# One oscillator for a whole band

In a one-dimensional crystal with a weak periodic potential and its lowest band filled, electrons can absorb at any energy from the band gap $\Delta$ upwards. Below the gap, a formula with a single transition energy may still give the dielectric constant $\varepsilon$ well enough. The black curves are the weak-gap result for independent electrons, without local fields or damping; $E$ is the photon energy and $E_p$ the plasma energy.

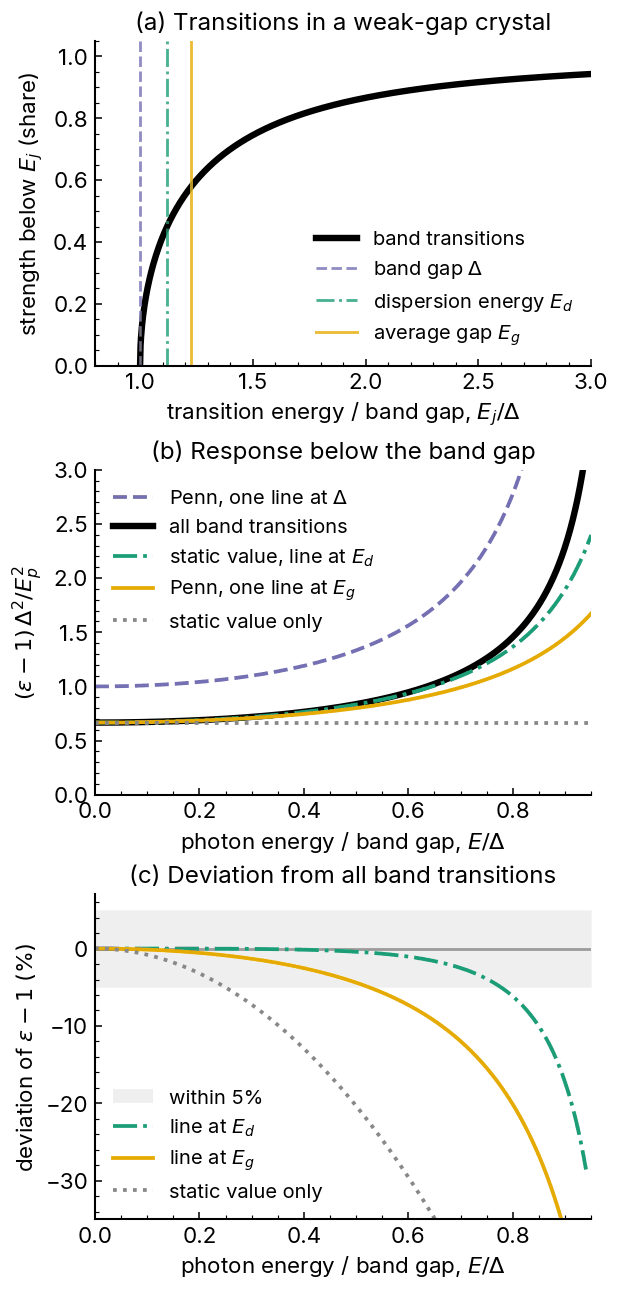

## Exercise

Let $\chi_0$ be the value of $\varepsilon-1$ at $E=0$. Consider three formulas:

- **A:** $\varepsilon-1=\chi_0$
- **B:** $\varepsilon-1=\dfrac{\chi_0}{1-E^2/E_g^2}$
- **C:** $\varepsilon-1=\dfrac{\chi_0}{1-E^2/E_d^2}$

1. The gap is 2.0 eV. Up to what photon energy does each formula give $\varepsilon-1$ within 5%?
2. Far above all transitions, the electrons must respond as free particles: $\varepsilon-1\to-E_p^2/E^2$. Use panels (a) and (b) to test B and C in this limit.
3. What do the two results together say about choosing a formula?

## Solution

**1.** In panel (c), find where each curve leaves the grey band through its lower edge, then multiply by 2.0 eV.

| Formula | Limit, $E/\Delta$ | Limit, eV |
|---|---:|---:|
| A, dotted | 0.25 | 0.5 |
| B, yellow | 0.52 | 1.0 |
| C, teal | 0.78 | 1.6 |

The teal curve stays flat longest because $E_d$ is defined by the first rise of the response, $\varepsilon-1\simeq\chi_0(1+E^2/E_d^2)$. Formula C therefore has the correct $E^2$ term, and its error begins only at $E^4$. Formula B already errs at $E^2$.

**2.** For a line at $E_1$, the high-energy limit is

$$\varepsilon-1\to-\frac{\chi_0E_1^2}{E^2}.$$

The line therefore carries a share $\chi_0E_1^2/E_p^2$ of the required strength. The black curve in (b) starts at $\chi_0\Delta^2/E_p^2\approx0.67$, and the vertical lines in (a) give the two energies:

$$\text{B: }0.67\times1.22^2\approx1.00,\qquad \text{C: }0.67\times1.12^2\approx0.84.$$

B has the correct limit. C lacks about 16% of the strength.

**3.** The formula with the longer range below the gap is the one that miscounts the electrons. Panel (a) shows why one line cannot do both jobs: the strength has a long tail to high energies. That tail counts fully in the free-electron limit but adds little to the rise below the gap. A line placed low enough to follow the rise needs less strength to reach the same $\chi_0$.

For 5% accuracy in this crystal, a constant suffices over the lowest quarter of the gap, and C serves up to nearly four fifths of it. An oscillator strength fitted in that range should not be read as the full electron count.